Notes: do pinholes in a copper barrier feel each other?

The result under examination

Copper sits on one side of a thin barrier and an oxide liner of thickness t lies on the other. The barrier blocks copper except at circular pinholes of radius r, with n holes per unit area. The formula I am checking gives the mean copper flux as

J = DC/L₀,  L₀ = t + 1/(4nr).

Here D is the diffusivity of copper in the liner and C is its solubility there. L₀ is an effective diffusion length: the liner thickness plus a length that stands for the squeeze through the holes.

My premises are these. The liner is flat, D is constant, and copper moves by steady diffusion without drift in a field. The barrier has zero thickness, and the copper holds the concentration at C across each hole mouth. The outer face is a perfect sink, so the concentration c is zero there. The holes form a lattice with one hole per cell of area A = 1/n. I measure z from the barrier into the liner.

The setting is a manganese silicate barrier with pinholes 3 nm wide, 40 nm apart, over 300 nm of oxide. I read the width as a diameter, so r = 1.50 nm, and I put the holes on a square lattice of spacing d, so A = d². The silicate enters as the impermeable part of the model and in no other way.

The assumption I want to drop is that the hole term 1/(4nr) is that of a hole alone in its plane. I keep r ≪ d and d ≪ t, and work out the first correction in r/d.

Where the assumption enters

Let j(x) be the flux density entering the liner at position x in the barrier plane. It vanishes outside the holes. Each hole carries the total Q = JA. I expand j in plane waves of the hole lattice, with reciprocal vectors G:

j(x) = J + Σ' j(G) exp(iG·x),

where the prime leaves out G = 0. Each wave must satisfy Laplace's equation and vanish at z = t, so it varies as sinh[G(t − z)]. Matching −D ∂c/∂z to j at z = 0 gives the concentration on the barrier face:

c(x) = Jt/D + Σ' j(G) tanh(Gt) exp(iG·x)/(DG).

The first term is the plain liner. The second is the unevenness caused by the holes.

The shortest G on the square lattice is 2π/d. The factor tanh(Gt) therefore differs from 1 by less than 2 exp(−4πt/d), which is 2.3 × 10⁻⁴¹ here. I set it to 1. This is the use of d ≪ t.

Writing j(G) as an integral over one hole turns the second term into

(1/2πD) ∫ j(x′) g(x − x′) d²x′,  g(u) = (2π/A) Σ' exp(iG·u)/G.

The function g is the response to a lattice of point holes, less the response to the same flux spread evenly. Close to a hole it has the form

g(u) = 1/u − M/√A + h(u),  h(0) = 0,

with M a pure number set by the lattice and h a smooth function.

Now the assumption is visible. The term 1/u is a single hole feeding a half-space. The old formula keeps it and discards both −M/√A and h(u). The first correction must come from the constant, because h vanishes at u = 0.

The single hole

I need one fact about a lone disc. Take the normalised weight

w(ρ) = 1/[2πr √(r² − ρ²)]

on the disc, ρ being the distance from its centre. I claim that ∫ w(x′)/|x − x′| d²x′ has the same value at every x on the disc.

To see it, I use polar coordinates about x. The area element contains one factor of distance, which cancels the 1/|x − x′|. What remains is the integral of w along each chord through x, summed over chord directions from 0 to π. On a chord of half-length b, with s measured from its midpoint, r² − ρ² = b² − s². The chord integral is therefore

(1/2πr) ∫ ds/√(b² − s²) = (1/2πr) · π = 1/(2r),

with s running from −b to b. The half-length has dropped out. Summing over directions gives π/(2r), wherever x lies.

A lone hole with flux density Qw thus has the uniform mouth concentration Q/(4Dr). With Q = J/n this is the length 1/(4nr) in the old formula.

Putting the neighbours back

On the mouth of a hole in the lattice, c = C. With the form of g inserted,

C = Jt/D + (1/2πD) ∫ j(x′)/|x − x′| d²x′ − QM/(2πD√A) + (1/2πD) ∫ j(x′) h(x − x′) d²x′.

The true j is unknown, since the neighbours may distort it. I avoid solving for it by averaging the whole equation over x with the weight w. The left side stays C. In the second term I do the x integral first, which gives π/(2r) at every x′, and the integral over j then gives Q. So that term becomes Q/(4Dr), whatever the shape of j.

Multiplying by D/J, with Q/J = A = 1/n, I get

L = t + 1/(4nr) − κ/√n + (A/2π)⟨h⟩,  κ = M/(2π).

The brackets mean an average over x with weight w and over x′ with weight j/Q. The first correction is the shift −κ/√n. It does not contain r.

The lattice number M

The series for g converges slowly, so I split it by Ewald's method. I write

1/G = (1/√π) ∫ exp(−G²s) ds/√s,  s from 0 to ∞,

and cut the range at s₀ = A/(4π). The part above s₀ gives erfc(G√s₀)/G for each wave. In the part below s₀ I add and subtract the G = 0 term and use Poisson's summation formula,

Σ exp(−G²s + iG·u) = (A/4πs) Σ exp(−|u − R|²/4s),

with R running over the lattice points. The result is

g(u) = Σ erfc(√π |u − R|/√A)/|u − R| − 2/√A + (2π/A) Σ' exp(iG·u) erfc(G√s₀)/G.

The term −2/√A is the subtracted G = 0 part. The point R = 0 gives 1/u − 2/√A as u → 0. Together they supply −4/√A.

The two remaining sums are equal at u = 0. In two dimensions the reciprocal vectors are the lattice vectors turned by a right angle and multiplied by 2π/A, so each term of one sum has its twin in the other. With m = R/√A,

M = 4 − 2 Σ' erfc(√π m)/m.

For the square lattice m² = p² + q² with integers p and q, not both zero. I find M = 3.9003 and κ = 0.6207.

I also want to know how much the square arrangement matters. For a triangular lattice with the same n, m² = (2/√3)(p² + pq + q²), and the same sum gives κ = 0.6241. The two values differ by 0.53 percent. Between these two arrangements, the density sets the shift far more than the pattern does.

Why the sign is negative

At first I expected the correction to lengthen L₀. The bookkeeping shows that it shortens it. The term Jt/D is the face concentration for a flux spread evenly over the whole plane. It already contains the neighbours' average effect. It also contains the effect of flux spread over the hole's own cell, and that flux is counted again in the hole term. The shift removes the double count.

A rough version gives the scale. I replace the own cell by a round patch of the same area, with radius √(A/π). A uniform flux J over it contributes J√(A/π)/D at its centre, which is a length of 0.564 √A. The lattice value κ is larger, because the neighbours' flux enters at points and is not spread over their cells.

What the first correction leaves out

The next term comes from h. An evenly fed plane has a constant face concentration, so the curvature of h comes from the other holes alone. The in-plane Laplacian of 1/R is 1/R³. A quarter turn leaves the square lattice unchanged, so to second order h is isotropic:

h(u) = (S/4d³) u²,  S = Σ' (p² + q²)^(−3/2).

The lattice sum has the known form S = 4 ζ(3/2) β(3/2), where β(s) = 1 − 3^(−s) + 5^(−s) − …, and its value is 9.034.

The distortion of j is caused by the variation of h over the mouth. Relative to the lone-hole term this is of order (r/d)³, so at leading order I may use j = Qw in the average. The mean of ρ² with weight w is 2r²/3. Both ends of u contribute this amount and the cross term vanishes by symmetry, so ⟨u²⟩ = 4r²/3. The length added is

(d²/2π)(S/4d³)(4r²/3) = S r²/(6πd).

For the square lattice I now have

L = t + d²/(4r) − κd + S r²/(6πd) + higher orders in r/d.

A check without the splitting

The weight w has the Fourier transform sin(Gr)/(Gr). Putting j = Qw into the plane-wave series and averaging with w gives

L − t = Σ' [sin(Gr)/(Gr)]²/G.

I summed this directly for r/d = 1/8, a cruder case than the setting. I took the square block of wave vectors whose components are smaller in size than 20.5 times 2π/d, and replaced the tail outside it by an integral, with sin² set to its mean of 1/2. The sum gives (L − t)/d = 1.386. The expansion gives 1.387. Without the shift κ it would give 2.007, so the sum confirms both the sign and the size of the correction.

Size in the setting

Here are the lengths for r = 1.50 nm, d = 40 nm and t = 300 nm:

liner thickness t: 300 nm
hole term d²/(4r): 267 nm
uncorrected length L₀: 567 nm
first correction −κd: −24.8 nm
corrected length L₁ = L₀ − κd: 542 nm
next term S r²/(6πd): 0.027 nm

The next term is less than a hundredth of the first correction, so I stop at L₁.

The flux changes by the factor L₀/L₁. The corrected flux is therefore 4.58 percent above that of the independent-hole formula. The values of D and C cancel from this ratio.

I can also compare with a liner that has no barrier, whose flux is DC/t. The old formula says the pinholed barrier passes 52.9 percent of that flux. The corrected one says 55.4 percent.

The hole term taken alone changes more. Its relative reduction is

κd/(d²/4r) = 4κr/d = (4κ/√π) √φ,

where φ = πr²/d² is the open area fraction. In the setting φ is 0.44 percent, yet the hole term falls by 9.31 percent. The square root explains the gap: a small open area does not make the correction small to the same degree.

This matters if I work backwards from a flux to a hole density, with r, t, D and C known. The independent-hole formula assigns the whole of L − t to 1/(4nr). It then returns a density too high by the factor 1/(1 − 4κr/d), which is 1.103 in the setting.

Could wider spacing rescue the assumption?

I asked what spacing would bring the reduction of the hole term down to one part in a hundred. The condition 4κr/d = 1/100 gives d = 372 nm. That exceeds the liner thickness and breaks the premise d ≪ t. For this hole size and liner, I cannot have the hole term that accurate and keep the holes closely spaced compared with t.

For the total flux the question looks different, because the liner term dilutes the error. The relative shift of the effective length is

f(d) = κd/[t + d²/(4r)].

At small d the liner term dominates the denominator and f grows with d. At large d the hole term dominates and f falls. Setting the derivative to zero gives t = d²/(4r), so the maximum lies at

d* = 2√(rt),  f(d*) = κ√(r/t).

The shift matters most when the holes and the liner resist the copper equally. At that point r/d* = ½√(r/t) and d*/t = 2√(r/t), so both premises hold there if r ≪ t.

For the present r and t, d* = 42.4 nm. The given spacing is within a tenth of it. The relative shift f is 4.38 percent at the given spacing and 4.39 percent at the maximum. The setting therefore lies almost where the assumption costs the most flux accuracy.

The rise in copper flux over the independent-hole formula, L₀/L₁ − 1, is plotted against the spacing d of a square lattice, with r = 1.50 nm and t = 300 nm held fixed. It climbs steeply to its maximum at d* and falls more gently beyond it. The top is broad, so the given spacing of 40 nm has almost the full rise.

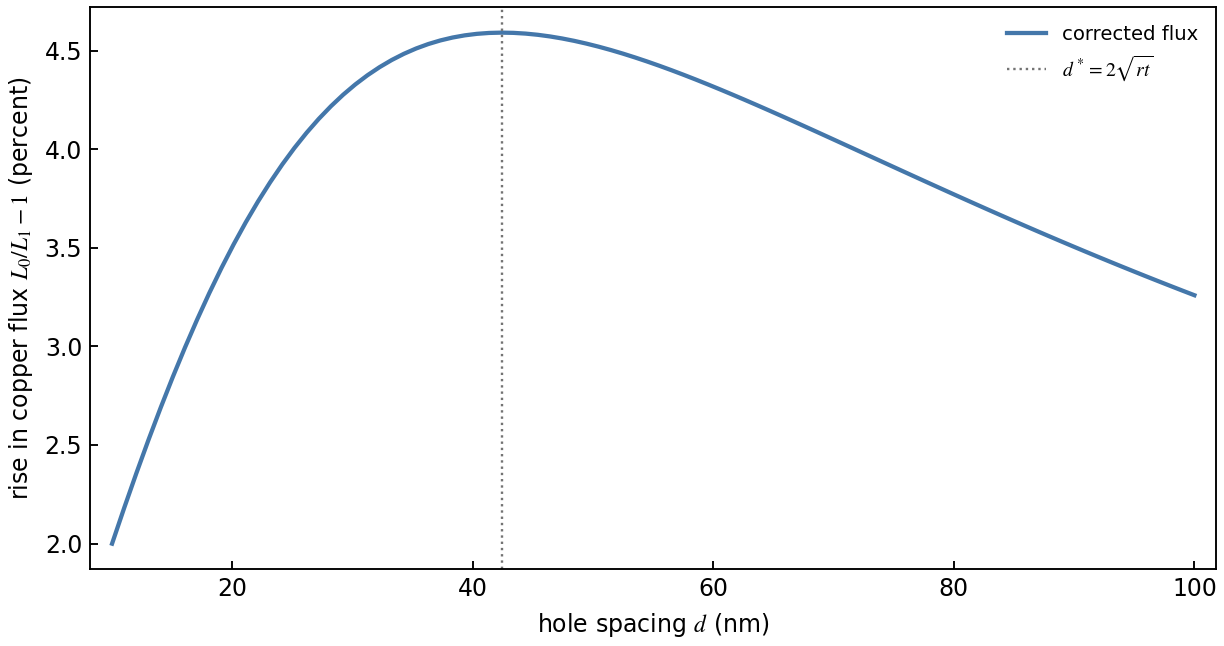

Two other spacings, with the same holes and liner, show the turn:

d = 20 nm: flux raised by 3.50 percent
d = 40 nm: flux raised by 4.58 percent
d = 80 nm: flux raised by 3.77 percent

Entry for the result sheet

For a lattice of holes with r ≪ d ≪ t, I will carry the formula as

J = DC/[t + 1/(4nr) − κ/√n],

with κ = 0.6207 for the square lattice. In the setting, the added term shortens the effective length by 24.8 nm and raises the copper flux by 4.58 percent.